# Tilted valleys in a quantum well: confinement mass, in-plane masses and strain

A valley whose mass ellipsoid is tilted against the well normal couples motion along the normal to motion in the plane. A phase factor in the envelope function removes this coupling. With $w$ the inverse mass tensor and $z$ (index 3) the normal, the results derived below are

- the confinement mass $m_z = 1/w_{33}$,
- the in-plane inverse mass tensor $u_{ij} = w_{ij} - w_{i3}w_{j3}/w_{33}$ with $i,j \in \{1,2\}$,
- the density-of-states mass $m_d = \sqrt{m_l m_t^2/m_z}$ of one valley.

They are then applied to the L valleys of Ge(001) and Ge(111) wells. On (111), the difference in $m_z$ between the valleys meets the strain shift.

## 1. Premises and conventions

**Valley.** Wave vectors $\mathbf k$ are measured from the valley minimum, and energies from the unstrained band edge. Near the minimum

$$E(\mathbf k) = \frac{\hbar^2}{2}\sum_{i,j=1}^{3} w_{ij}k_ik_j ,$$

where $w$ is real, symmetric and positive definite. It has the same value wherever the envelope function is nonzero.

**Well.** The potential $V(z)$ is real and local and depends on $z$ alone. Bound envelope functions vanish at the ends of the allowed $z$ range. From section 6 on, the well has $V=0$ for $0<z<L$ and hard walls at both ends.

**Decoupling.** Valleys do not mix, and each state is twofold degenerate in spin.

**Strain.** A uniform small strain $\varepsilon$ leaves $w$ unchanged and moves the valley with unit axis vector $\mathbf a$ by

$$\Delta E_{\mathbf a} = \Xi_d\,\mathrm{tr}\,\varepsilon + \Xi_u\,\mathbf a^{T}\varepsilon\,\mathbf a .$$

The components $\varepsilon_{ij}$ are tensor strains, and positive values mean extension. $L$ denotes the thickness of the strained film.

## 2. Reduction to one dimension

Replace $k_z$ by the operator $p=-i\,d/dz$. The potential does not depend on $x$ or $y$, so the envelope function can be taken as $\psi = e^{i(k_xx+k_yy)}\varphi(z)$. Define

$$b = w_{13}k_x + w_{23}k_y,\qquad c = w_{11}k_x^2 + 2w_{12}k_xk_y + w_{22}k_y^2 .$$

Both are numbers for fixed in-plane wave vector. The effective-mass equation becomes

$$\left[\frac{\hbar^2}{2}\left(w_{33}p^2 + 2bp + c\right) + V(z)\right]\varphi = E\varphi .$$

The term $2bp$ is the coupling to be removed.

## 3. The phase factor

Since $b$ and $w_{33}$ are constants, they commute with $p$, and the square can be completed:

$$w_{33}p^2 + 2bp = w_{33}(p+q)^2 - \frac{b^2}{w_{33}},\qquad q = \frac{b}{w_{33}} = \frac{w_{13}k_x+w_{23}k_y}{w_{33}} .$$

Now write $\varphi(z) = e^{-iqz}\zeta(z)$. The product rule gives

$$(p+q)\,e^{-iqz}\zeta = e^{-iqz}(-q+p+q)\zeta = e^{-iqz}p\,\zeta .$$

Applying this twice gives $(p+q)^2e^{-iqz}\zeta = e^{-iqz}p^2\zeta$. The local potential commutes with the phase factor. After division by $e^{-iqz}$,

$$-\frac{\hbar^2w_{33}}{2}\,\zeta_n'' + V(z)\,\zeta_n = E_n\zeta_n,\qquad
E = E_n + \frac{\hbar^2}{2}\left(c-\frac{b^2}{w_{33}}\right).$$

The first equation describes a particle of mass $m_z=1/w_{33}$. It contains no in-plane wave vector, so $E_n$ and $\zeta_n$ are the same for all $k_x,k_y$.

No solution is lost. The phase factor has modulus one, so it preserves norms, scalar products and zeros at the boundary, and it can be inverted. At fixed in-plane wave vector, the spectra of the two eigenvalue problems therefore differ by the constant $\frac{\hbar^2}{2}\left(c-b^2/w_{33}\right)$.

**What the phase does.** The velocity operator along the normal is

$$v_z = \frac{i}{\hbar}[H,z] = \hbar(w_{33}p+b) = \hbar w_{33}(p+q).$$

Its expectation value in $\varphi$ is $\hbar w_{33}\int\zeta_n(-i\zeta_n')\,dz$ for a normalised $\zeta_n$, which can be chosen real. The integrand is $-\tfrac{i}{2}(\zeta_n^2)'$, and $\zeta_n$ vanishes at the ends, so $\langle v_z\rangle=0$. In a tilted valley, in-plane motion alone would carry the velocity $\hbar b$ along the normal. The phase cancels it.

## 4. In-plane tensor and density of states

Insert $b$ and $c$ into the energy:

$$E = E_n + \frac{\hbar^2}{2}\sum_{i,j=1}^{2}u_{ij}k_ik_j,\qquad u_{ij} = w_{ij}-\frac{w_{i3}w_{j3}}{w_{33}} .$$

The quadratic form $c-b^2/w_{33}$ is the minimum of $w_{33}k_z^2+2bk_z+c$ over real $k_z$. As $w$ is positive definite, this minimum is positive for every nonzero in-plane wave vector. Hence $u$ is positive definite, and the lines of constant energy are ellipses.

For the determinant, subtract $w_{i3}/w_{33}$ times the third row of $w$ from row $i$, for $i=1,2$. This leaves the determinant unchanged and makes the first two entries of the third column zero. The remaining upper block is $u$, so

$$\det w = w_{33}\det u .$$

At an energy $\epsilon$ above $E_n$, the states fill the ellipse $\sum u_{ij}k_ik_j\le 2\epsilon/\hbar^2$, whose area is $2\pi\epsilon/(\hbar^2\sqrt{\det u})$. The density of allowed wave vectors per unit well area is $1/(2\pi)^2$. With two spin states, the number of states per unit area is

$$N(\epsilon) = \frac{2}{4\pi^2}\,\frac{2\pi\epsilon}{\hbar^2\sqrt{\det u}} = \frac{\epsilon}{\pi\hbar^2\sqrt{\det u}} .$$

Its derivative is the density of states of one subband in one valley:

$$D = \frac{m_d}{\pi\hbar^2},\qquad m_d = \frac{1}{\sqrt{\det u}} = \sqrt{\frac{w_{33}}{\det w}} .$$

A group of $g$ equivalent valleys contributes $gD$.

## 5. An ellipsoid of revolution at angle θ

Let the valley have mass $m_l$ along its axis $\mathbf a$ and $m_t$ across it, with $m_l>m_t$. Then

$$w = \frac{1}{m_t}\left(\mathbb 1-\mathbf a\mathbf a^{T}\right)+\frac{1}{m_l}\,\mathbf a\mathbf a^{T}.$$

Choose $x$ along the in-plane projection of the axis, so that $\mathbf a=(\sin\theta,0,\cos\theta)$. If the axis lies along the normal, any in-plane direction serves as $x$. The components needed are

$$w_{11}=\frac{\sin^2\theta}{m_l}+\frac{\cos^2\theta}{m_t},\qquad
w_{33}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t},$$

$$w_{13}=\left(\frac1{m_l}-\frac1{m_t}\right)\sin\theta\cos\theta,\qquad w_{22}=\frac1{m_t},\qquad w_{12}=w_{23}=0 .$$

The $xz$ block of $w$ has the eigenvalues $1/m_l$ and $1/m_t$, hence $w_{11}w_{33}-w_{13}^2=1/(m_lm_t)$. Division by $w_{33}$ gives $u_{11}=1/(m_lm_tw_{33})$. Therefore

$$\frac1{m_z}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t},\qquad
m_x = \frac{m_lm_t}{m_z}=m_l\sin^2\theta+m_t\cos^2\theta,\qquad m_y=m_t .$$

The eigenvalues of $w$ are $1/m_l,1/m_t,1/m_t$, so $\det w=1/(m_lm_t^2)$ and

$$m_d=\sqrt{\frac{m_lm_t^2}{m_z}}=\sqrt{m_xm_y}.$$

**A slip to avoid.** Reading the in-plane mass from $w_{11}$ alone gives $1/w_{11}$. Since $u_{11}=w_{11}-w_{13}^2/w_{33}$, this value is smaller than $m_x$ whenever $w_{13}\ne0$.

## 6. L valleys on the two surfaces

The eight ⟨111⟩ directions form four axes. The two L points at opposite ends of an axis differ by a reciprocal lattice vector, so each axis carries one valley. Scalar products of the unit vectors give the tilt angles.

| Well normal | Valleys | $\cos^2\theta$ | $1/m_z$ | $m_x$ |
|---|---:|---:|---|---|
| [001] | 4 | 1/3 | $1/(3m_l)+2/(3m_t)$ | $(2m_l+m_t)/3$ |
| [111], longitudinal | 1 | 1 | $1/m_l$ | $m_t$ |
| [111], oblique | 3 | 1/9 | $1/(9m_l)+8/(9m_t)$ | $(8m_l+m_t)/9$ |

In the hard-wall well, $\zeta_n\propto\sin(n\pi z/L)$ with $n=1,2,\dots$, and

$$E_n=\frac{\pi^2\hbar^2n^2}{2m_zL^2}.$$

On (001), the four valleys have the same $m_z$ and share one ladder. On (111), there are two ladders. At equal $n$, the oblique level lies above the longitudinal one by

$$E_n^{\rm o}-E_n^{\rm l}
=\frac{\pi^2\hbar^2n^2}{2L^2}\left(\frac1{m_z^{\rm o}}-\frac1{m_z^{\rm l}}\right)
=\frac89\,\frac{\pi^2\hbar^2n^2}{2L^2}\left(\frac1{m_t}-\frac1{m_l}\right).$$

The factor $n^2$ belongs to the result: the spacing between the ladders grows with the level index.

## 7. The strain shift

Let the film be strained equally in all in-plane directions by $\varepsilon_\parallel$, and let its surface be free of stress along the unit normal $\mathbf n$. With $\Delta=\varepsilon_\perp-\varepsilon_\parallel$,

$$\varepsilon=\varepsilon_\parallel\mathbb 1+\Delta\,\mathbf n\mathbf n^{T},\qquad
\mathbf a^{T}\varepsilon\,\mathbf a=\varepsilon_\parallel+\Delta\cos^2\theta .$$

On (001), $\cos^2\theta$ is the same for all four valleys, so this strain moves them together. On (111), the oblique valleys move relative to the longitudinal one by

$$\Delta E_{\rm o}-\Delta E_{\rm l}=\Xi_u\Delta\left(\frac19-1\right)=-\frac89\,\Xi_u\Delta .$$

The term with $\Xi_d$ cancels because it is common to all valleys.

To find $\Delta$ for the (111) film, use the cubic axes, in which $\mathbf n=(1,1,1)/\sqrt3$. Each diagonal strain component is $\varepsilon_\parallel+\Delta/3$, and each off-diagonal one is $\Delta/3$. Hooke's law for a cubic crystal gives the stress components

$$\sigma_{\rm diag}=(C_{11}+2C_{12})\left(\varepsilon_\parallel+\frac{\Delta}{3}\right),\qquad
\sigma_{\rm off}=2C_{44}\,\frac{\Delta}{3}.$$

The traction on the surface is $\sigma\mathbf n=(\sigma_{\rm diag}+2\sigma_{\rm off})\mathbf n$. It has no component in the plane, and setting it to zero yields

$$\Delta=-3B\,\varepsilon_\parallel,\qquad
B=\frac{C_{11}+2C_{12}}{C_{11}+2C_{12}+4C_{44}} .$$

## 8. Confinement against strain on (111)

Add the two contributions for the lowest levels, $n=1$:

$$\delta\equiv E^{\rm o}-E^{\rm l}
=\frac89\left[\frac{\pi^2\hbar^2}{2L^2}\left(\frac1{m_t}-\frac1{m_l}\right)+3B\,\Xi_u\varepsilon_\parallel\right].$$

Take $\Xi_u>0$ and $B>0$. In-plane tension then raises the oblique valleys further above the longitudinal one. Compression works against confinement, and the two lowest levels cross at

$$\varepsilon_c=-\frac{\pi^2\hbar^2}{6B\,\Xi_uL^2}\left(\frac1{m_t}-\frac1{m_l}\right).$$

The common factor $8/9$ has dropped out. The magnitude of the crossing strain scales as $1/L^2$, so halving the thickness quadruples it.

The crossing also changes the density of states at the lowest subband edge. The longitudinal valley has $m_d=m_t$. The three oblique valleys together have $3m_d=3\sqrt{m_t(8m_l+m_t)/9}$. The ratio of the two densities of states is

$$\frac{D_{\rm o}}{D_{\rm l}}=\sqrt{1+\frac{8m_l}{m_t}},$$

independent of the well thickness.

## 9. Numerical illustration: a Ge well

Take a hard-wall well of thickness $L=$ 8 nm. The assumed valley masses are $m_l=$ 1.6 $m_e$ and $m_t=$ 0.08 $m_e$, with $m_e$ the free-electron mass. The assumed deformation potential is $\Xi_u=$ 16 eV. The elastic constants of Ge are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (compiled values, Råsander 2015). The level energies and strains below are results of this model.

Without strain, the formulas of sections 5 and 6 give the following values, with masses in units of $m_e$.

| Valley group | $m_z$ | $m_x$ | $m_y$ | $m_d$ per valley | $E_1$ (meV) |
|---|---:|---:|---:|---:|---:|
| (001), four valleys | 0.117 | 1.09 | 0.08 | 0.296 | 50.2 |
| (111), longitudinal | 1.6 | 0.08 | 0.08 | 0.08 | 3.67 |
| (111), three oblique | 0.0894 | 1.43 | 0.08 | 0.338 | 65.7 |

On (111), confinement places the lowest oblique level 62.0 meV above the lowest longitudinal level. The elastic factor is $B=$ 0.456, and each percent of in-plane compression lowers the oblique valleys relative to the longitudinal one by 195 meV. The levels cross at a compression of

$$|\varepsilon_c| = \frac{\pi^2\hbar^2}{6B\,\Xi_uL^2}\left(\frac1{m_t}-\frac1{m_l}\right),$$

which is 0.318 percent.

At a compression of 0.5 percent, the order is reversed: the oblique level lies 35.3 meV below the longitudinal one. The density of states at the lowest subband edge is then 12.7 times that of the longitudinal valley. The same kind of strain applied to the (001) well leaves its four valleys degenerate.

The plot below shows the crossing compression $|\varepsilon_c|$ of the (111) well against its thickness $L$, with the masses, deformation potential and elastic constants held at the values above. Above the curve the lowest level belongs to the oblique valleys, below it to the longitudinal valley. The marked point, at $L=$ 8 nm and a compression of 0.5 percent, lies on the oblique side.

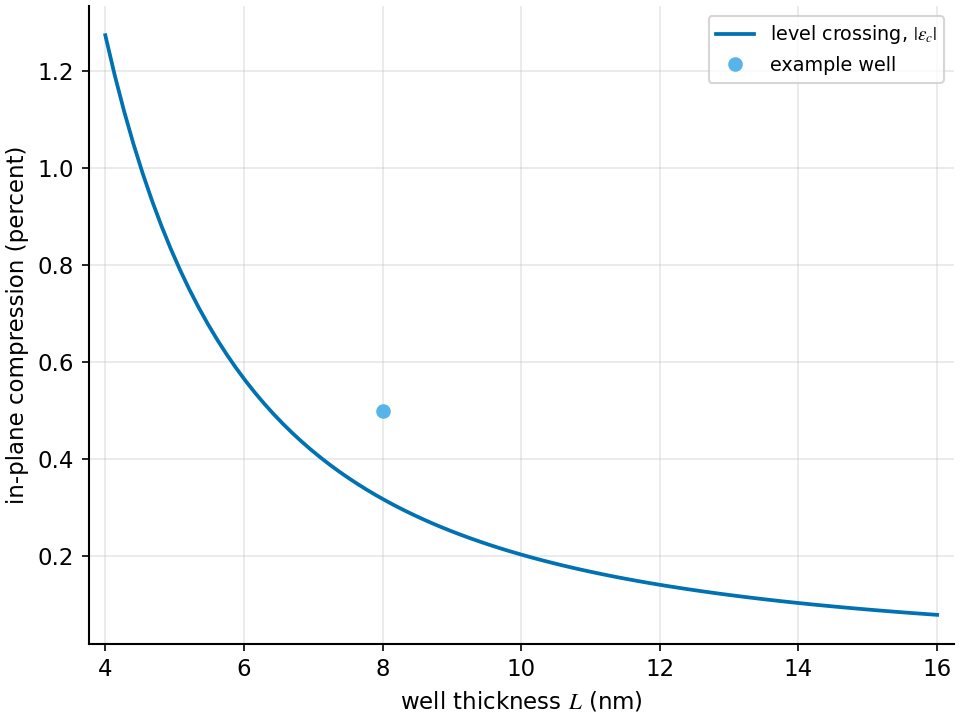

